## Question

A wurtzite layer of Al$_x$Ga$_{1-x}$N is grown N-polar on relaxed GaN. Its composition rises linearly from $x=0$ to $x=x_2=$ 0.3 over $d=$ 80 nm. Uniform GaN lies below the grade and uniform Al$_x$Ga$_{1-x}$N with $x=x_2$ lies above it, so neither end plane has a composition step. Find the type, the sheet density and the mean volume density of the mobile carriers that compensate the polarisation charge at 300 K.

**Conventions.** The coordinate $z$ runs along the growth direction, from $z=0$ at the bottom of the grade to $z=d$ at its top. $P_c$ is the zero-field polarisation component along the crystal direction $+c$, and $P_z$ is the component along $+z$. In Ga-polar growth $+z$ is $+c$; in N-polar growth $+z$ is $-c$. The elementary charge $q$ is positive, and $p$ and $n$ are the hole and electron densities.

**Model.** All layers are coherently strained to GaN, and the polarisation depends on the local composition alone:

$$P_c(x)=P_0-Ax-Bx^2 .$$

The coefficients are assumed: $A=$ 0.06 C/m² and $B=$ 0.05 C/m². The constant $P_0$ cancels from every difference. The grade holds no ionised dopants or other fixed charge besides the polarisation charge. A contact supplies mobile carriers until the field vanishes at both end planes, and the minority-carrier density is set to zero.

## Attempt A: wrong, with the wrong carrier type

The bound charge density is

$$\rho_b=-\frac{dP_z}{dz}. \qquad\text{(A1)}$$

The polarisation along the growth direction is taken as

$$P_z(z)=P_c(x(z)). \qquad\text{(A2)}$$

The mean bound charge density then becomes

$$\bar\rho_b=-\frac{P_c(x_2)-P_c(0)}{d}=+\frac{Ax_2+Bx_2^2}{d}. \qquad\text{(A3)}$$

A positive bound charge calls for electrons, so the attempt concludes

$$\bar n=\frac{Ax_2+Bx_2^2}{qd}. \qquad\text{(A4)}$$

**Wrong answer:** an electron gas with a mean density of 1.76 × 10¹⁸ cm⁻³.

## The symptom

Turn the sample upside down, by half a turn about an in-plane axis. The N-polar layer graded from GaN up to $x_2$ becomes, when read from its new bottom to its new top, a Ga-polar layer graded from $x_2$ down to GaN.

For this Ga-polar reading $P_z=P_c$ holds by the stated convention, and the mean bound charge density is

$$\bar\rho_b=-\frac{P_c(0)-P_c(x_2)}{d}=-\frac{Ax_2+Bx_2^2}{d}.$$

Charge density is a scalar, so a rotation moves it to new positions but leaves its sign unchanged. Attempt A nevertheless assigns a positive mean charge to the same object before the turn. The two signs contradict each other.

## The faulty line

The fault is in (A2). Line (A1) needs the component of the polarisation along $+z$, whereas $P_c$ is the component along $+c$. In N-polar growth these directions are opposite, so the line must read

$$P_z(z)=-P_c(x(z)).$$

Lines (A3) and (A4) carry the missing minus sign forward. The magnitude survives because reversing a vector component leaves its absolute value unchanged.

## Mended derivation (10 marks)

**Step 1: bound charge (3 marks).** With $x(z)=x_2z/d$ and the N-polar sign,

$$\rho_b(z)=-\frac{dP_z}{dz}=+\frac{dP_c}{dx}\frac{dx}{dz}
=-\frac{x_2}{d}\left(A+\frac{2Bx_2z}{d}\right).$$

The bound charge is negative throughout the grade. Its magnitude, divided by $q$, rises from 1.40 × 10¹⁸ cm⁻³ at the bottom to 2.11 × 10¹⁸ cm⁻³ at the top. A linear composition profile therefore gives a uniform bound charge in this model if $B=0$, and a nonuniform one for the assumed $B$.

The bound charge density divided by the elementary charge, $\rho_b/q$, is plotted against the height $z$ in the grade, with $x_2=$ 0.3, $d=$ 80 nm, $A=$ 0.06 C/m² and $B=$ 0.05 C/m² held fixed. With the correct sign it is negative everywhere and grows in magnitude towards the top, whereas the sign in (A2) gives the mirror image above zero.

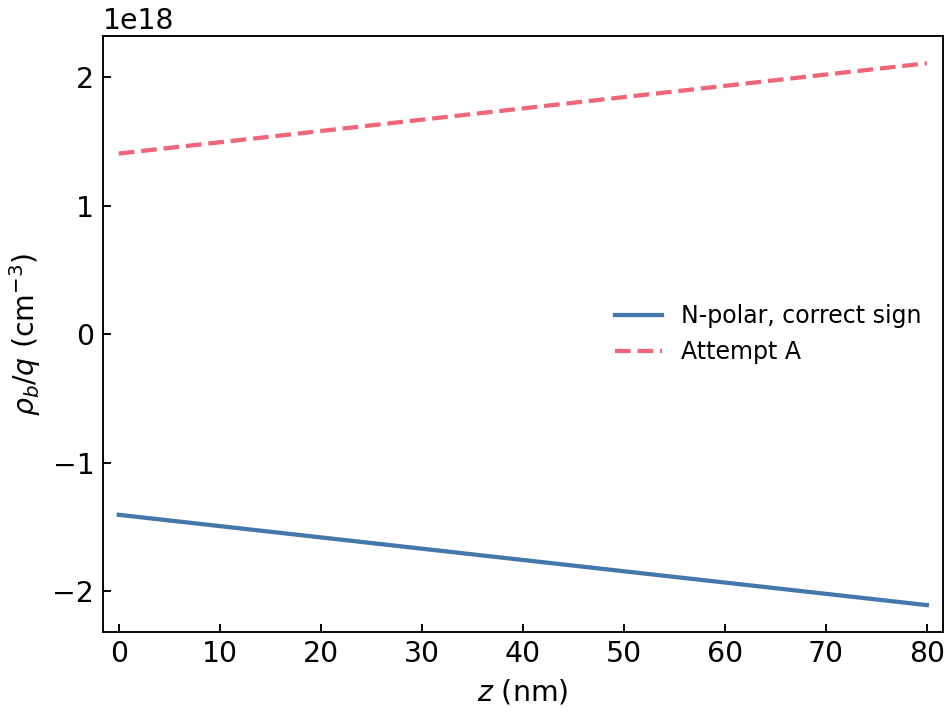

**Step 2: total bound charge (2 marks).** Integration over the grade gives

$$\int_0^d\rho_b\,dz=P_z(0)-P_z(d)=P_c(x_2)-P_c(0)=-(Ax_2+Bx_2^2).$$

The first equality holds for every differentiable profile, and the second needs the end compositions alone. With these fixed, the total sheet charge does not depend on the grading profile.

**Step 3: mobile charge (3 marks).** Write the displacement as

$$D_z=\varepsilon_r\varepsilon_0E_z+P_z,$$

where $\varepsilon_r$ contains the linear response to the field. Gauss's law for the mobile charge is $dD_z/dz=q(p-n)$. Integrating it with $E_z(0)=E_z(d)=0$ gives

$$q\int_0^d(p-n)\,dz=P_z(d)-P_z(0)=Ax_2+Bx_2^2 .$$

The right-hand side is positive, so the carriers are holes. Their sheet density $p_s$ and mean volume density $\bar p$ are

$$p_s=\frac{Ax_2+Bx_2^2}{q},\qquad
\bar p=\frac{p_s}{d}=\frac{|P_c(x_2)-P_c(0)|}{qd}.$$

**Step 4: numbers (2 marks).** The polarisation difference has the magnitude 0.0225 C/m². In this model the sheet density is $p_s=$ 1.40 × 10¹³ cm⁻², and division by $d$ gives $\bar p=$ 1.76 × 10¹⁸ cm⁻³.

**Correct answer:** a hole gas with a mean density of 1.76 × 10¹⁸ cm⁻³.

For either polarity the signed result is

$$\bar p-\bar n=s\,\frac{P_c(x_2)-P_c(0)}{qd},\qquad
s=\begin{cases}+1&\text{Ga-polar}\\-1&\text{N-polar.}\end{cases}$$

## Size of the error

The net density $\bar p-\bar n$ keeps the carrier type visible:

| Quantity | Attempt A | Correct |
|---|---|---|
| Carrier type | electrons | holes |
| Net sheet density (cm⁻²) | −1.40 × 10¹³ | 1.40 × 10¹³ |
| Mean net density (cm⁻³) | −1.76 × 10¹⁸ | 1.76 × 10¹⁸ |

The attempt misses the mean net density by −3.51 × 10¹⁸ cm⁻³, which is $-2$ times the correct value.

The same error can be expressed as a field. Suppose the electrons of Attempt A are placed in the N-polar grade and the field above it is kept at zero. The negative mobile charge then adds to the negative bound charge:

$$Q=-(Ax_2+Bx_2^2)-(Ax_2+Bx_2^2)=-2(Ax_2+Bx_2^2).$$

Gauss's law across the grade reads $0-\varepsilon_r\varepsilon_0E_z(0)=Q$, where $\varepsilon_r$ is the value in the GaN just below. Hence

$$E_z(0)=\frac{2(Ax_2+Bx_2^2)}{\varepsilon_r\varepsilon_0}.$$

With $\varepsilon_r=$ 10.4 for GaN along the $c$ axis at 300 K (compiled value, Ioffe Institute), the model gives 4.89 × 10⁶ V/cm. With the correct hole density the bound and mobile charges cancel, and the same expression of Gauss's law gives $E_z(0)=0$.